Dear colleague,

The scaling form $F=T_0\,\phi(T/T_0,B/T_0)$ for your metamagnet contains a premise that its units hide. A field becomes an energy only after multiplication by a magnetic moment $\mu$, and the form takes $\mu$ to be independent of volume. Below I drop that premise, derive the term it removes from the magnetostriction, and put numbers on it for a model with the metamagnetic field of YbIr$_2$Zn$_{20}$, taken as $B_m=10$ T.

\textbf{Conventions.} $F$ is the free energy of a fixed sample of $N$ formula units. With the lattice part $F_L(V)$ and the units restored,
\begin{equation}
F=F_L(V)+N k_BT_0(V)\,\phi(t,b),\qquad t=\frac{T}{T_0},\quad b=\frac{\mu B}{k_BT_0}.
\label{eq:F}
\end{equation}
I take $\phi$ to be smooth, $B$ to be a given uniform field without demagnetising corrections, and the volume to be the sole strain. The total moment is $\mathcal M=-(\partial F/\partial B)_{T,V}$, and $M=\mathcal M/V$. Two logarithmic derivatives describe the volume dependence:
\begin{equation}
\Omega=-\frac{d\ln T_0}{d\ln V},\qquad \nu=-\frac{d\ln\mu}{d\ln V}.
\end{equation}
The usual scaling form is the case $\nu=0$.

\textbf{Where the premise enters.} Set $T=0$ and write $\phi(b)$ for $\phi(0,b)$. The electronic pressure is $p_e=-\partial(F-F_L)/\partial V$ at fixed $B$. The volume acts through the prefactor $T_0$ and through the argument $b$, for which
\begin{equation}
\frac{\partial b}{\partial V}=\frac{b}{V}\,(\Omega-\nu).
\label{eq:b}
\end{equation}
This is the step at which a constant $\mu$ would delete $\nu$. Keeping it gives
\begin{equation}
p_e=\frac{Nk_BT_0}{V}\left[\Omega\,(\phi-b\phi')+\nu\,b\phi'\right].
\end{equation}
Since $\mathcal M=-N\mu\phi'$, the last term equals $-\nu BM$. For the first term, subtract the value at zero field and integrate by parts at fixed volume:
\begin{equation}
\frac{Nk_BT_0}{V}\left[\phi(b)-\phi(0)-b\phi'(b)\right]
=BM-\int_0^B M\,dB'=\int_0^{M}B'\,dM'.
\end{equation}
At constant external pressure the sample expands until the lattice balances this change of $p_e$. To first order in the volume change, with $\kappa$ the compressibility of the whole sample at zero field,
\begin{equation}
\frac{\Delta V}{V}=\kappa\left[\Omega\int_0^{M}B'\,dM'-\nu\,BM\right].
\label{eq:main}
\end{equation}
The first term is the one-parameter result. The second is the correction.

At low field $M$ is linear in $B$, the integral is $BM/2$, and the bracket becomes $(\Omega-2\nu)BM/2$. This agrees with the zero-field susceptibility of the sample, $\chi(0)\propto\mu^2/T_0$, whose inverse has the logarithmic derivative $-d\ln\chi(0)^{-1}/d\ln V=\Omega-2\nu$.

\textbf{What pressure does to the other scaling laws.} Let $B_m$ be the field at which $\partial\mathcal M/\partial B$ has its maximum. It sits at a fixed $b_m$, so $B_m\propto T_0/\mu$ and $\mathcal M(B_m)\propto\mu$. With $d\ln V=-\kappa\,dP$,
\begin{equation}
\frac{d\ln B_m}{dP}=\kappa(\Omega-\nu),\qquad
\frac{d\ln\mathcal M(B_m)}{dP}=\kappa\nu .
\label{eq:P}
\end{equation}
The moment at $B_m$ therefore measures $\nu$ directly. Use the moment per formula unit for this test: the moment per volume has the slope $\kappa(\nu+1)$, which is nonzero even when $\mu$ is constant.

The Maxwell relation cannot replace this test. With $C$ the heat capacity at fixed volume and $\gamma=C/T=-\partial^2F/\partial T^2$, exchanging derivatives gives $\partial\gamma/\partial B=\partial^2\mathcal M/\partial T^2$ for every smooth $F$, whatever the value of $\nu$.

\textbf{How large the correction is.} Divide the second term of (\ref{eq:main}) by the first, at $B_m$:
\begin{equation}
r=-\frac{\nu}{\Omega}\,R,\qquad R=\frac{B_mM(B_m)}{\int_0^{M(B_m)}B\,dM}.
\label{eq:r}
\end{equation}
If $dM/dB$ does not decrease between zero field and $B_m$, then $M(B)$ lies on or below the straight line from the origin to its value at $B_m$. Hence $\int_0^{B_m}M\,dB$ lies between 0 and $B_mM(B_m)/2$, and $1\le R\le2$. The shape of the magnetisation curve can thus change $r$ by at most a factor of 2; its scale is set by $\nu/\Omega$.

For a definite number, take the model curve
\begin{equation}
M=M_1\left[x+g\left(\frac{2x^3}{3}-\frac{x^5}{5}\right)\right],\qquad x=\frac{B}{B_m},\quad 0\le x\le1 .
\end{equation}
Its slope is proportional to $1+g(2x^2-x^4)$, which rises up to $x=1$ and is stationary there. Integration gives
\begin{equation}
R=\frac{30+14g}{15+10g}.
\end{equation}
I assume $g=3$, so that the slope at $B_m$ is 4 times its zero-field value, and find $R=1.60$.

The remaining parameters are also assumed: $\Omega=-20$, $\nu=1$, a bulk modulus $1/\kappa=100$ GPa, a volume of 0.35 nm$^3$ per formula unit, and a moment of 2 Bohr magnetons per formula unit at $B_m$. In this model compression lowers $T_0$ and raises $\mu$. The numbers belong to the model; they are not measured properties of YbIr$_2$Zn$_{20}$.

At $B_m$ the one-parameter term is $-66.2$ parts per million and the correction is $-5.30$ parts per million. They have the same sign, and $r=8.0$\,\%. Under 1 GPa, the linear slopes in (\ref{eq:P}) change $B_m$ by $-21$\,\% and $\mathcal M(B_m)$ by $1.0$\,\%. A small drift of the moment thus accompanies a larger relative error in the magnetostriction. To bring $|r|$ down to 1\,\% in this model, $\mathcal M(B_m)$ would have to be constant to within 0.12\,\% over the same pressure.

\textbf{Which $\Omega$ you insert matters.} Suppose you obtain the parameter from the pressure dependence of $B_m$. By (\ref{eq:P}) you then have $\Omega_B=\Omega-\nu$, and (\ref{eq:main}) becomes
\begin{equation}
\frac{\Delta V}{V}=\kappa\left[\Omega_B\int_0^{M}B'\,dM'-\nu\int_0^B M\,dB'\right].
\end{equation}
The relative correction at $B_m$ is now $-(\nu/\Omega_B)(R-1)$, which is $2.9$\,\% in the model instead of $8.0$\,\%. The total magnetostriction is unchanged; part of the moment's volume dependence has moved into $\Omega_B$.

With $\Omega_B$ inserted, the relative correction is smaller than with $\Omega$ at every field up to $B_m$. The figure shows both against $B$ at $T=0$ for the model curve, with $g=3$, $\Omega=-20$ and $\nu=1$ held fixed. Both are largest in the low-field limit, at 4.8\,\% and 10\,\% respectively, and fall towards $B_m$.

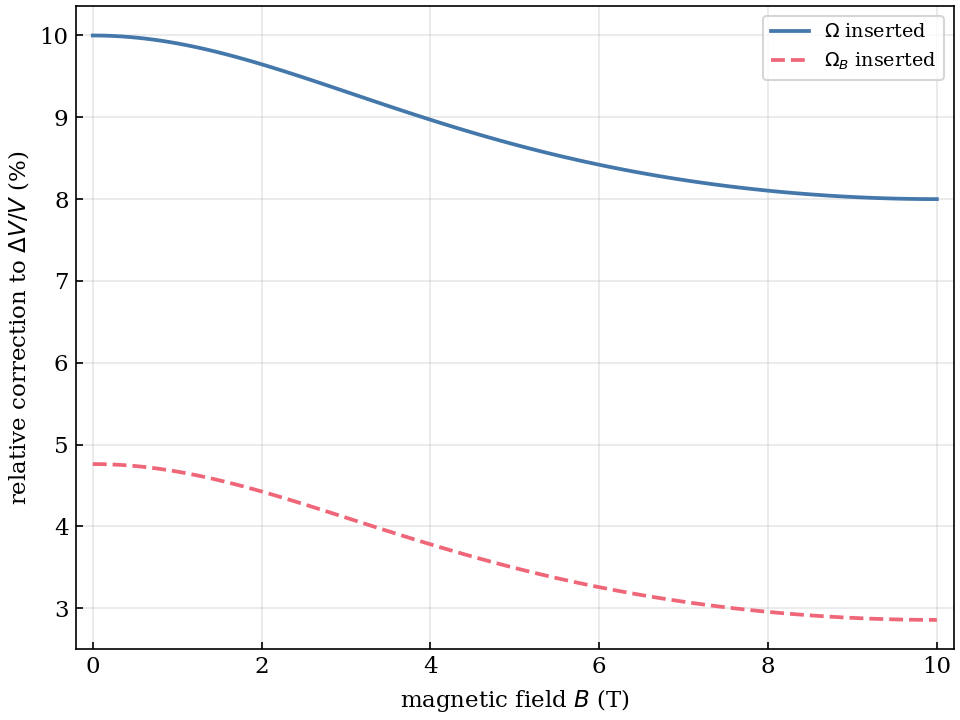

So please measure $\mathcal M(B_m)$ per formula unit under pressure along with $B_m$. The two slopes, together with $\kappa$, fix $\nu$ and $\Omega_B$, and the magnetisation curve at the reference pressure supplies both integrals. The last equation then predicts the magnetostriction at $T=0$ with no free parameter, and without assuming that $\mu$ is constant.